\section*{How ageing moves the ductile-to-brittle strain rate of a solder joint}

\subsection*{The question and the result}

A solder joint pulled at strain rate $r$ carries a stress that rises with $r$. Next to the solder lies a brittle intermetallic layer that contains flaws. At a low rate the solder flows at a stress too small to extend a flaw. Above a critical rate $r_c$ the flow stress of the solder exceeds the fracture stress of the layer, so the layer breaks before the solder reaches steady flow. Ageing thickens the layer, enlarges the flaws and lowers $r_c$.

The model joint is of the kind SAC105 solder on a nickel-gold finish, with a single Ni$_3$Sn$_4$ layer of thickness $x$ between solder and nickel, aged at 125 °C. Two derivations below lead to
\begin{equation}
r_c=r_0\left[\frac{K_{IC}}{Y M s_0\sqrt{\pi b x}}\right]^{1/m}
\label{main}
\end{equation}
and, for parabolic growth from zero thickness, to
\begin{equation}
r_c\propto t^{-1/(4m)} .
\label{power}
\end{equation}

\subsection*{Symbols and common premises}

\textbf{Flow of the solder.} The tensile stress normal to the layer during steady flow is
\begin{equation}
\sigma(r)=M s_0\left(\frac{r}{r_0}\right)^{m},\qquad m>0 .
\label{flow}
\end{equation}
Here $s_0$ is the flow stress of the free solder at the reference rate $r_0$, and $m=d\ln\sigma/d\ln r$ is the rate sensitivity. The number $M$ converts the flow stress of free solder into the normal stress of the constrained joint. The quantities $s_0$, $m$ and $M$ belong to the temperature of the mechanical test and are taken as independent of rate and age.

\textbf{Flaw.} The critical flaw is a crack parallel to the layer, long in the third direction, with half-length
\begin{equation}
a=bx ,
\label{flaw}
\end{equation}
where $b$ is a fixed number. The flaw is loaded in pure opening (mode I) under plane strain. Its surroundings respond to it in a linear elastic way, and all other dimensions of the joint are taken as infinite compared with $x$.

\textbf{Growth.} The layer grows by diffusion through itself, with fixed compositions at its two faces. The flux is then inversely proportional to $x$, so that
\begin{equation}
\frac{dx}{dt}=\frac{k}{2x} .
\label{growth}
\end{equation}
The factor 2 is a convention that makes $k$ the growth rate of $x^2$. The constant $k$ belongs to the ageing temperature.

\subsection*{Route 1: the stress at the tip of the flaw}

This route looks at one place, the crack tip, and asks when the local stress field reaches its critical strength.

\textbf{Step 1: the stress intensity.} Take first a crack of half-length $a$ in a homogeneous elastic body under remote tension $\sigma$. On the crack line, at distance $\xi>a$ from the centre, the elastic solution for the normal stress is
\begin{equation}
\sigma_{n}(\xi)=\frac{\sigma\,\xi}{\sqrt{\xi^2-a^2}} .
\label{ahead}
\end{equation}
The stress intensity $K$ is defined by $\sigma_n\to K/\sqrt{2\pi s}$ as the distance $s=\xi-a$ from the tip goes to zero. Hence
\begin{equation}
K^2=\lim_{s\to0}2\pi s\,\frac{\sigma^2(a+s)^2}{(a+s)^2-a^2}
=\lim_{s\to0}\frac{2\pi\sigma^2(a+s)^2}{2a+s}=\pi\sigma^2a .
\end{equation}

In the layered joint the modulus may change from layer to layer. The ratio $K/(\sigma\sqrt{\pi a})$ is dimensionless, so it can depend on $a/x$, on the position of the flaw as a fraction of $x$, and on ratios of elastic constants. The first of these equals $b$, and the others are held fixed. The ratio is therefore a constant $Y$ that does not change as the layer grows:
\begin{equation}
K=Y\sigma\sqrt{\pi a}.
\label{K}
\end{equation}
The homogeneous body has $Y=1$.

\textbf{Step 2: the fracture stress.} The flaw starts to extend when $K$ reaches the toughness $K_{IC}$ of the layer. With $a=bx$ this happens at
\begin{equation}
\sigma_f=\frac{K_{IC}}{Y\sqrt{\pi b x}} .
\label{sf}
\end{equation}

\textbf{Step 3: the critical rate.} Since $m>0$, the flow stress (\ref{flow}) rises steadily with $r$ and meets $\sigma_f$ at one rate. Setting $\sigma(r_c)=\sigma_f$ gives
\begin{equation}
\left(\frac{r_c}{r_0}\right)^m=\frac{K_{IC}}{Y M s_0\sqrt{\pi b x}} ,
\end{equation}
and raising both sides to the power $1/m$ gives (\ref{main}). For $r<r_c$ the solder flows at $\sigma<\sigma_f$. For $r>r_c$ the rising load passes $\sigma_f$ before steady flow is reached.

\textbf{Step 4: the age.} Equation (\ref{growth}) is separable. From thickness $x_0$ at the start of ageing,
\begin{equation}
\int_{x_0}^{x}\frac{2x'}{k}\,dx'=t
\quad\Longrightarrow\quad
x(t)=\sqrt{x_0^2+kt} .
\label{xt}
\end{equation}
By (\ref{main}), $r_c\propto x^{-1/(2m)}$, so
\begin{equation}
\frac{r_c(t)}{r_c(0)}=\left(1+\frac{kt}{x_0^2}\right)^{-1/(4m)} .
\label{ratio}
\end{equation}
For growth from zero thickness, $x=\sqrt{kt}$, and (\ref{main}) becomes
\begin{equation}
r_c(t)=r_0\left[\frac{K_{IC}}{Y M s_0\sqrt{\pi b}}\right]^{1/m}(kt)^{-1/(4m)} ,
\label{zero}
\end{equation}
which is (\ref{power}). The exponent has three sources: the flaw size enters the stress intensity as a square root, the thickness grows as a square root of time, and the flow law is inverted with the power $1/m$. Their product is $\frac12\cdot\frac12\cdot\frac1m=m^{-1}/4$.

\subsection*{Route 2: the energy of the whole joint}

This route makes no use of the stress at the tip to find the fracture condition. It compares the energy released by a longer crack with the energy needed to make it. The age then enters through a differential equation for the critical rate itself.

\textbf{Step 1: the energy released by a crack.} Start again with the homogeneous body. Let $E'=E/(1-\nu^2)$ be its plane-strain modulus, with Young's modulus $E$ and Poisson's ratio $\nu$. Under remote tension $\sigma$ the faces of the crack separate by
\begin{equation}
\delta(\xi)=\frac{4\sigma}{E'}\sqrt{a^2-\xi^2},\qquad |\xi|<a .
\label{opening}
\end{equation}
Imagine the crack held shut by tractions $\sigma$ on its faces, which are then reduced slowly to zero at fixed remote load. The opening grows linearly as the tractions fall, so the energy given up by the body and its loads, per unit length in the third direction, is half the product of traction and opening:
\begin{equation}
W=\frac12\int_{-a}^{a}\sigma\,\delta(\xi)\,d\xi
=\frac{\sigma^2a^2}{E'}\int_{-1}^{1}2\sqrt{1-\eta^2}\,d\eta
=\frac{\pi\sigma^2a^2}{E'} .
\label{W}
\end{equation}

\textbf{Step 2: the balance.} Let $G_c$ be the energy needed per unit area of crack advance. A crack of half-length $a$ costs $2aG_c$, and the total energy relative to the uncracked body is
\begin{equation}
\Pi(a)=2aG_c-\frac{\pi\sigma^2a^2}{E'} .
\label{Pi}
\end{equation}
Its derivative $2G_c-2\pi\sigma^2a/E'$ vanishes at
\begin{equation}
\sigma^2=\frac{E'G_c}{\pi a} .
\label{griffith}
\end{equation}
The second derivative, $-2\pi\sigma^2/E'$, is negative. The balance point is thus a maximum of $\Pi$: a shorter crack would need energy to grow, and a longer one releases more energy than it consumes.

\textbf{Step 3: the layered joint.} Let $W_1$ be the energy released per crack front, and let $E'$ now denote the modulus of the intermetallic. By dimensions,
\begin{equation}
W_1=\frac{\sigma^2a^2}{E'}\,w\!\left(\frac ax\right) ,
\end{equation}
with a dimensionless function $w$ set by the ratios of elastic constants and by the relative position of the flaw. A mechanical test leaves $x$ unchanged while the crack advances, so the derivative is taken at fixed $x$:
\begin{equation}
G=\frac{\partial W_1}{\partial a}
=\frac{\sigma^2a}{E'}\left[2w(b)+b\,w'(b)\right]
\equiv\frac{\pi Y^2\sigma^2a}{E'}
\quad\mbox{at } a=bx .
\label{G}
\end{equation}
The bracket does not depend on $x$. It defines a constant $Y$ by energy alone. In the homogeneous body $w=\pi/2$ and $w'=0$, which returns $Y=1$ and (\ref{griffith}).

\textbf{Step 4: the critical rate.} Set $G=G_c$ and insert the flow law (\ref{flow}):
\begin{equation}
M^2s_0^2\left(\frac{r_c}{r_0}\right)^{2m}=\frac{E'G_c}{\pi Y^2 b x} .
\end{equation}
Therefore
\begin{equation}
r_c=r_0\left[\frac{E'G_c}{\pi Y^2M^2s_0^2\,b x}\right]^{1/(2m)} .
\label{rcG}
\end{equation}

\textbf{Step 5: from fracture energy to toughness.} To compare (\ref{rcG}) with (\ref{main}), let the crack advance by a small length $\Delta$. Before the advance, the stress at distance $s$ ahead of the tip is $K/\sqrt{2\pi s}$. After it, the same point lies a distance $\Delta-s$ behind the new tip and has opened by $\frac{4}{E'}\,K\sqrt{2(\Delta-s)/\pi}$. Half the product, integrated over the advance, is the released energy:
\begin{equation}
G\Delta=\frac{2K^2}{\pi E'}\int_0^{\Delta}\sqrt{\frac{\Delta-s}{s}}\,ds
=\frac{2K^2}{\pi E'}\cdot\frac{\pi\Delta}{2}=\frac{K^2\Delta}{E'} .
\label{irwin}
\end{equation}
In the limit $\Delta\to0$ this gives $G=K^2/E'$. At the onset of fracture it reads $E'G_c=K_{IC}^2$, and comparison of (\ref{G}) with (\ref{K}) shows that the two definitions of $Y$ agree. With this substitution (\ref{rcG}) turns into (\ref{main}), and at given $K_{IC}$ and $Y$ the modulus has dropped out.

\textbf{Step 6: an equation of motion for the critical rate.} Define
\begin{equation}
z=\left(\frac{r_c}{r_0}\right)^{-4m}=C x^2,\qquad
C=\left[\frac{\pi b\,Y^2M^2s_0^2}{E'G_c}\right]^2 .
\label{z}
\end{equation}
The growth law (\ref{growth}) gives $dz/dt=2Cx\,dx/dt=Ck$, a constant. Written for $r_c$ itself,
\begin{equation}
\frac{dr_c}{dt}=-\frac{Ck\,r_0}{4m}\left(\frac{r_c}{r_0}\right)^{1+4m} .
\label{ode}
\end{equation}
Integration gives
\begin{equation}
\left(\frac{r_c(t)}{r_0}\right)^{-4m}=\left(\frac{r_c(0)}{r_0}\right)^{-4m}+Ckt .
\label{line}
\end{equation}
For zero initial thickness $z(0)=0$, so $r_c=r_0(Ckt)^{-1/(4m)}$. This is (\ref{power}) again. Equation (\ref{line}) also supplies a straight-line plot: within the model, $r_c^{-4m}$ against ageing time is a line of positive slope, and its intercept measures the initial thickness.

\subsection*{A worked example}

All parameters in this section are assumed, so the results belong to the model joint and not to a measured one. The solder has $s_0=60$ MPa at $r_0=1$ s$^{-1}$, with $m=0.1$ and $M=3$. The layer has $K_{IC}=0.7$ MPa\,m$^{1/2}$, $Y=1$ and $b=1$. It is $x_0=1.5$ $\mu$m thick before ageing and grows at 125 °C with $k=0.0054$ $\mu$m$^2$ per hour.

Before ageing, (\ref{sf}) gives a fracture stress of 322 MPa. Solder flow at the reference rate gives a joint stress of 180 MPa. The critical rate follows from the ratio of the two, raised to the power $1/m=10$. The table lists the results. Its last column is the local slope
\begin{equation}
-\frac{d\ln r_c}{d\ln t}=\frac{1}{4m}\,\frac{kt}{x_0^2+kt} ,
\label{slope}
\end{equation}
obtained by differentiating (\ref{ratio}).

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ (h) & $x$ ($\mu$m) & $r_c$ (s$^{-1}$) & $\log_{10}[r_c(t)/r_c(0)]$ & slope\\
\hline
0 & 1.5 & 340 & 0 & 0\\
100 & 1.67 & 199 & -0.23 & 0.48\\
300 & 1.97 & 87.7 & -0.59 & 1.05\\
1000 & 2.77 & 16.0 & -1.33 & 1.76\\
\hline
\end{tabular}
\end{center}

For growth from zero thickness the slope is $m^{-1}/4=2.50$ at every age. A finite initial thickness makes it smaller, and (\ref{slope}) approaches $m^{-1}/4$ as $kt/x_0^2$ grows without bound.

The energy route gives the same rates. With an assumed modulus $E'=130$ GPa for the layer, the toughness corresponds to $G_c=3.77$ J\,m$^{-2}$. Another choice of $E'$ at the same $K_{IC}$ and $Y$ changes $G_c$ but leaves the product $E'G_c$, and hence $r_c$, unchanged.

\subsection*{Three uses of the result}

\textbf{How long does a joint stay ductile at a given test rate?} Solve (\ref{main}) for the thickness at which the test rate $r$ becomes critical:
\begin{equation}
x_*=\frac{1}{\pi b}\left(\frac{K_{IC}}{Y M s_0}\right)^2\left(\frac{r}{r_0}\right)^{-2m},
\qquad
t_*=\frac{x_*^2-x_0^2}{k} .
\label{tstar}
\end{equation}
The second expression follows from (\ref{xt}) and applies when $x_*>x_0$. At a test rate of 100 s$^{-1}$ the model joint has $x_*=1.92$ $\mu$m and $t_*=263$ h. It is ductile before ageing and brittle after 1000 h, as the table confirms.

Ageing time $t$ is the horizontal axis of the plot, which shows $r_c$ for $x_0=1.5$ $\mu$m and for growth from zero thickness, with $m=0.1$, $k=0.0054$ $\mu$m$^2$ per hour and the other parameters of the worked example held fixed. The curve for finite $x_0$ is nearly flat at first, falls through the test rate of 100 s$^{-1}$ at $t_*$, and approaches the straight line of the pure power law from below at long times. At each age the joint is ductile at rates below its curve and brittle at rates above it.

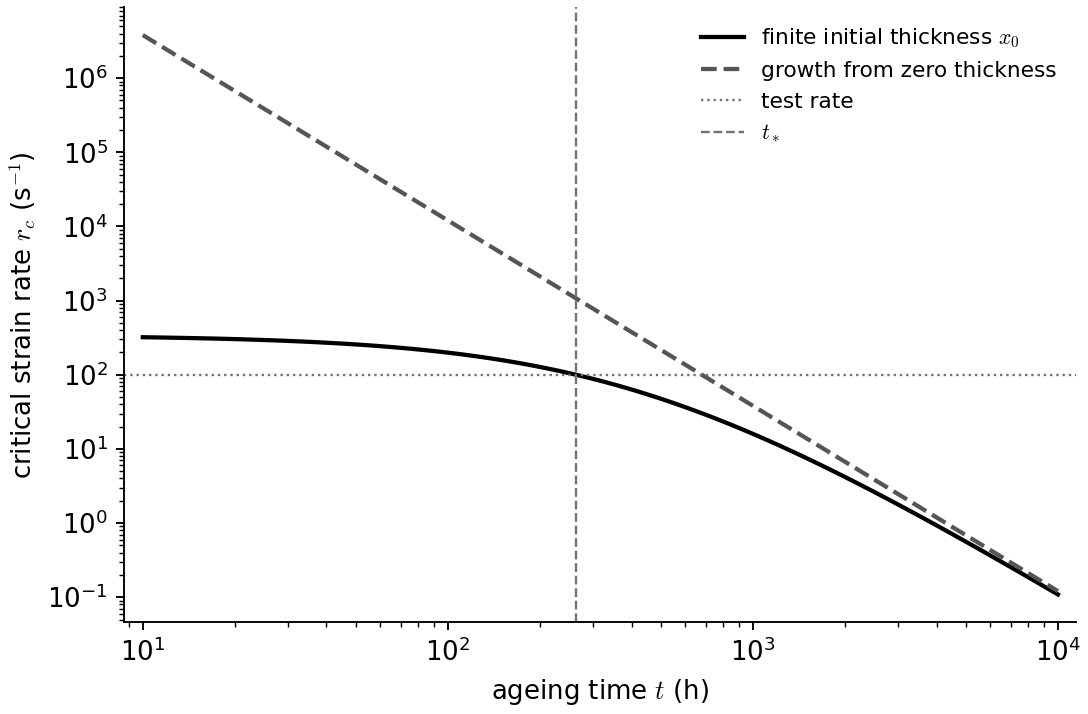

\textbf{What can be learned from two ages?} Suppose that a second model joint grew its layer from zero thickness. Its critical rates are given as 200 s$^{-1}$ after 300 h and 20 s$^{-1}$ after 1000 h. Taking the ratio of (\ref{zero}) at two times removes $k$, $b$, $K_{IC}$ and the stress parameters:
\begin{equation}
m=\frac{\ln(t_2/t_1)}{4\ln[r_c(t_1)/r_c(t_2)]} .
\label{mfit}
\end{equation}
The readings give $m=0.131$. If the layer had a finite initial thickness, this formula would return too large a value. The reason is that (\ref{slope}) lies below $m^{-1}/4$ at every finite time, so the ratio of rates is smaller than (\ref{power}) predicts.

\textbf{Which input matters most?} Taking the logarithm of (\ref{main}) and differentiating gives
\begin{equation}
d\ln r_c=d\ln r_0+\frac1m\,d\ln\frac{K_{IC}}{Y M s_0}-\frac{1}{2m}\,d\ln(bx)
\label{sens}
\end{equation}
at fixed $m$. A relative change in toughness thus has twice the effect of an equal relative change in thickness, with opposite sign. In the worked example a doubled thickness multiplies $r_c$ by $2^{-1/(2m)}=0.0312$, while a doubled toughness multiplies it by $2^{1/m}=1024$.

\subsection*{What each route assumes}

\textbf{Both routes} assume the power law (\ref{flow}) between the reference rate $r_0$ and $r_c$, with parameters that do not change during ageing. They assume a flaw that keeps its relative size $b$ and relative position as the layer grows, a constant resistance to fracture, and linear elastic plane-strain opening. The time law further assumes diffusion-controlled growth with constant $k$. The pure power of time needs $x_0=0$; otherwise (\ref{ratio}) replaces it.

\textbf{Route 1} assumes that the stress field near the tip has the inverse-square-root form and that its strength $K$ decides the start of fracture. Its material datum is $K_{IC}$. Once $Y$ is given, it needs no modulus of the layer. It uses the integrated thickness law (\ref{xt}).

\textbf{Route 2} assumes that the crack starts when the energy released at fixed load covers the energy of advance. Its material datum is the product $E'G_c$. The near-tip field enters only in Step 5, where $E'G_c$ is expressed as $K_{IC}^2$. The critical rate (\ref{rcG}) and its time law (\ref{line}) hold without that step. The age enters through the growth rate (\ref{growth}), which makes $r_c^{-4m}$ increase linearly in time.